\section*{Effective barrier of an array with Gaussian spread}

\subsection*{Model and dimensionless groups}

Let each bit of a magnetic memory have a constant energy barrier $E$ and a thermal stability factor $\Delta=E/k_BT$. A bit fails at its first reversal, a Poisson event with the N\'eel--Arrhenius rate $f_0e^{-\Delta}$. All bits share the attempt frequency $f_0$. Their values of $\Delta$ are drawn independently from a Gaussian on the whole real line, with mean $D_0$ and standard deviation $s$. We write $\phi$ and $\Phi$ for the standard normal density and cumulative distribution, and $\gamma$ for Euler's constant.

The mean barrier $\bar E$, its standard deviation $\sigma_E$, $k_BT$, $f_0$ and the storage time $t$ involve two dimensions, energy and time. They therefore form three dimensionless groups:
\begin{equation}
D_0=\frac{\bar E}{k_BT},\qquad s=\frac{\sigma_E}{k_BT},\qquad L=\ln(f_0t).
\end{equation}
A bit with margin $u=\Delta-L$ has failed with probability $h(u)=1-\exp(-e^{-u})$. With the mean margin $a=D_0-L$, the mean failed fraction is
\begin{equation}\label{eq:P}
P=\int_{-\infty}^{\infty}h(u)\,\phi\!\left(\frac{u-a}{s}\right)\frac{du}{s}
=\int_{-\infty}^{\infty}\exp(-u-e^{-u})\,\Phi\!\left(\frac{u-a}{s}\right)du ,
\end{equation}
where the second form follows by parts. Two groups, $a$ and $s$, thus suffice: storing ten times longer is equivalent to lowering $D_0$ by $\ln 10$. Three combinations will label the regimes:
\begin{equation}
z=\frac{a}{s},\qquad \theta=\frac{a}{s^2},\qquad k=z-s=\frac{D_0-s^2-L}{s}.
\end{equation}

\subsection*{Short times: the effective barrier}

Completing the square gives
\begin{equation}\label{eq:tilt}
e^{-nu}\,\phi\!\left(\frac{u-a}{s}\right)=e^{-na+n^2s^2/2}\,\phi\!\left(\frac{u-a+ns^2}{s}\right).
\end{equation}
As $t\to0$, $h\simeq e^{-u}$, and the case $n=1$ yields
\begin{equation}\label{eq:early}
P\simeq P_1=f_0t\,e^{-D_{\rm eff}},\qquad D_{\rm eff}=D_0-\frac{s^2}{2}.
\end{equation}
The mean early failure rate is $f_0e^{-D_{\rm eff}}$. In energy units the effective barrier is $\bar E-\sigma_E^2/(2k_BT)$, so at fixed $\sigma_E$ the penalty scales as $1/T$.

Equation~\eqref{eq:tilt} also identifies the bits that supply this rate. They form a Gaussian of width $s$ centred at $D_0-s^2$, twice as far below the mean as $D_{\rm eff}$. Applying the same shift to Eq.~\eqref{eq:P} gives
\begin{equation}\label{eq:ratio}
\frac{P}{P_1}=\int_{-\infty}^{\infty}r(u)\,\phi\!\left(\frac{u}{s}-k\right)\frac{du}{s},\qquad r(u)=e^uh(u).
\end{equation}
The function $r$ rises from 0 to 1 over an interval of order one around $u=0$. Equation~\eqref{eq:early} therefore requires the dominating bits to be still unswitched: $D_0-s^2$ must exceed $\ln(f_0t)$ by a few times the larger of $s$ and 1.

For the first correction, use $X-X^2/2\le1-e^{-X}\le X$ with $X=e^{-u}$, and Eq.~\eqref{eq:tilt} with $n=2$:
\begin{equation}\label{eq:second}
1-\tfrac12e^{-a+3s^2/2}\le\frac{P}{P_1}\le1 .
\end{equation}
So $P_1$ is an upper bound at every time. The quadratic term comes from bits near $D_0-2s^2$. It is the leading correction while those bits are unswitched, which for large $s$ means $\theta>2$.

\subsection*{Narrow spread}

For $s\to0$ at fixed $a$, expand $h$ about $a$ and average. With $X_0=e^{-a}$,
\begin{equation}
P=1-e^{-X_0}+\frac{s^2}{2}X_0(1-X_0)e^{-X_0}+O(s^4).
\end{equation}
A small spread raises the failed fraction before the lifetime $e^{D_0}/f_0$ of the mean-barrier bit and lowers it afterwards. It multiplies the early rate by $e^{s^2/2}$, which reaches 2 at $s=\sqrt{2\ln2}$. The boundary between narrow and wide is thus set by the absolute spread, $s\sim1$.

\subsection*{Wide spread}

Expanding the square in the Gaussian of Eq.~\eqref{eq:P} gives
\begin{equation}\label{eq:wide}
P=\frac{\phi(z)}{s}\int_{-\infty}^{\infty}h(u)\,e^{\theta u}\,e^{-u^2/2s^2}\,du .
\end{equation}
For $s\to\infty$ at fixed $\theta$ the last factor tends to 1, and the convergence of the remaining integral separates three cases.

\paragraph{Tail regime, $0<\theta<1$.} Substituting $X=e^{-u}$ and integrating by parts gives
\begin{equation}
M(\theta)=\int_{-\infty}^{\infty}h(u)\,e^{\theta u}\,du=\frac{\Gamma(1-\theta)}{\theta}.
\end{equation}
Since $1-w\le e^{-w}\le1$ for $w=u^2/2s^2$, the leading term and its first correction bracket the result:
\begin{equation}\label{eq:tail}
P_{\rm tail}\left(1-\frac{M''}{2s^2M}\right)\le P\le P_{\rm tail},\qquad P_{\rm tail}=\frac{\phi(z)}{s}M(\theta).
\end{equation}
With the digamma function $\psi$,
\begin{equation}
\frac{M''}{M}=\left[\psi(1-\theta)+\frac1\theta\right]^2+\psi'(1-\theta)+\frac1{\theta^2}.
\end{equation}
The failures now come from bits near $\Delta=L$. Differentiating gives $d\ln P/d\ln t=\theta+O(s^{-2})$, so locally $P\propto t^\theta$, slower than linear.

\paragraph{Onset of depletion, $1<\theta<2$.} Subtract $P_1$ by replacing $h$ with $h-e^{-u}$ in Eq.~\eqref{eq:wide}. Two integrations by parts again give $\Gamma(1-\theta)/\theta$, which is now negative. With $\phi(z)=P_1\phi(k)$,
\begin{equation}\label{eq:onset}
1-\frac{P}{P_1}\simeq\frac{\phi(k)}{s}\,\frac{|\Gamma(1-\theta)|}{\theta}.
\end{equation}
The right side is also an upper bound, because the dropped factor is at most 1.

\paragraph{Late times, $\theta<0$.} Replacing $h$ with $1-h$ gives the surviving fraction, $1-P\simeq\phi(z)\Gamma(-\theta)/s$.

\subsection*{The crossovers}

The relative correction in Eq.~\eqref{eq:tail} behaves as $1/k^2$ near $\theta=1$ and as $1/z^2$ near $\theta=0$. The tail regime therefore ends in two windows, $|k|\lesssim1$ and $|z|\lesssim1$, each with a width of order $s$ in $\ln t$.

In the first, replace $r$ in Eq.~\eqref{eq:ratio} by a unit step. The remainder is localised at $u=0$ and has the area $\lim_{\theta\to1}[M-1/(1-\theta)]=1-\gamma$. At fixed $k$,
\begin{equation}\label{eq:cross}
\frac{P}{P_1}=\Phi(k)+\frac{1-\gamma}{s}\,\phi(k)+O(s^{-2}).
\end{equation}
The effective-barrier law thus gives way around $k=0$, at
\begin{equation}
t_\times=\frac{e^{D_0-s^2}}{f_0},
\end{equation}
or, at a fixed time with $a\gg1$, around the spread $s_\times=\sqrt a$.

In the second window, replace $h$ by a downward step. The remainder has the area $\lim_{\theta\to0}(M-1/\theta)=\gamma$, so at fixed $z$
\begin{equation}
P=\Phi(-z)+\frac{\gamma}{s}\,\phi(z)+O(s^{-2}).
\end{equation}
The first term counts the bits with $\Delta<L$.

Array size adds a further crossover. Half of the mean early rate comes from bits below $D_0-s^2$, which make up a fraction $\Phi(-s)$ of all bits. For $N\ll N_\times=1/\Phi(-s)$, most arrays of $N$ bits contain none of them, and Eq.~\eqref{eq:early} describes an average over many arrays.

\subsection*{Numbers for a model array}

Take $D_0=60$, a relative spread $\eta=s/D_0$ of $10$ percent and an assumed $f_0=10^{9}\ \mathrm{s^{-1}}$. Then $s=6.0$ and $D_{\rm eff}=42$, and the dominating bits lie at $\Delta=24$. The mean early rate is $5.75 \times 10^{-10}\ \mathrm{s^{-1}}$ per bit, $6.57 \times 10^{7}$ times the rate without spread, and $N_\times=1.01 \times 10^{9}$. The table follows from quadrature of Eq.~\eqref{eq:P}; its last row is ten years.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $k$ & $\theta$ & $P$ & $P/P_1$\\
\hline
$4.03 \times 10^{-7}$ & $3$ & $1.50$ & $2.32 \times 10^{-16}$ & $0.9984$\\
$0.0657$ & $1$ & $1.17$ & $3.21 \times 10^{-11}$ & $0.849$\\
$26.5$ & $0$ & $1$ & $8.03 \times 10^{-9}$ & $0.527$\\
$3.156 \times 10^{8}$ & $-2.72$ & $0.547$ & $9.73 \times 10^{-4}$ & $0.00536$\\
\hline
\end{tabular}
\end{center}

At $k=3$ the deficit $1-P/P_1$ is $0.00156$, below the bound $0.00175$ of Eq.~\eqref{eq:onset}. At $t_\times=26.5$ s, Eq.~\eqref{eq:cross} gives $P/P_1=0.528$.

Ten years correspond to $L=40.3$ and lie in the tail regime. Equation~\eqref{eq:early} would give $P_1=0.181$, too large by a factor of $186$, whereas Eq.~\eqref{eq:tail} places $P$ between $9.40 \times 10^{-4}$ and $0.00108$. The crossover spread at this time is $s_\times=4.44$, or $7.40$ percent of the mean.

\subsection*{Scaling the mean at fixed relative spread}

With $s=\eta D_0$, the effective barrier $D_0-\eta^2D_0^2/2$ peaks at $D_0=1/\eta^2$ with the value $1/(2\eta^2)=50$. The dominating bits lie at $D_0-\eta^2D_0^2$, which cannot exceed $1/(4\eta^2)=25$. This is below $L$ at ten years, so at this relative spread no choice of $D_0$ brings ten-year retention into the early regime.

Consider a target of $P=10^{-6}$ at ten years. Without spread it needs $D_0=54.1$. Equation~\eqref{eq:early} would demand $D_{\rm eff}=54.1$, above the peak, and so offers no solution. Setting the upper bound $P_{\rm tail}$ equal to the target gives the sufficient mean barrier $D_0=79.5$, with $\theta=0.620$. There Eq.~\eqref{eq:P} gives $P=9.25 \times 10^{-7}$, which meets the target.

The figure compares the two upper bounds $P_1$ and $P_{\rm tail}$ with the quadrature of Eq.~\eqref{eq:P} as $D_0$ is raised at ten years ($L=40.3$) and a fixed relative spread of 10 percent. The effective-barrier law never falls below $6.1 \times 10^{-5}$, its minimum at $D_0=100$, and so stays above the target. The true failed fraction keeps falling, just below $P_{\rm tail}$, and crosses the target slightly before $D_0=79.5$.

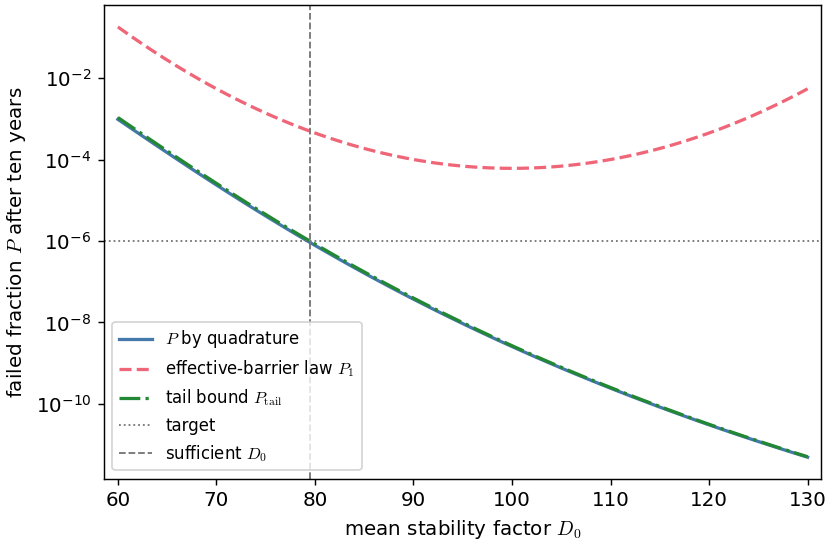

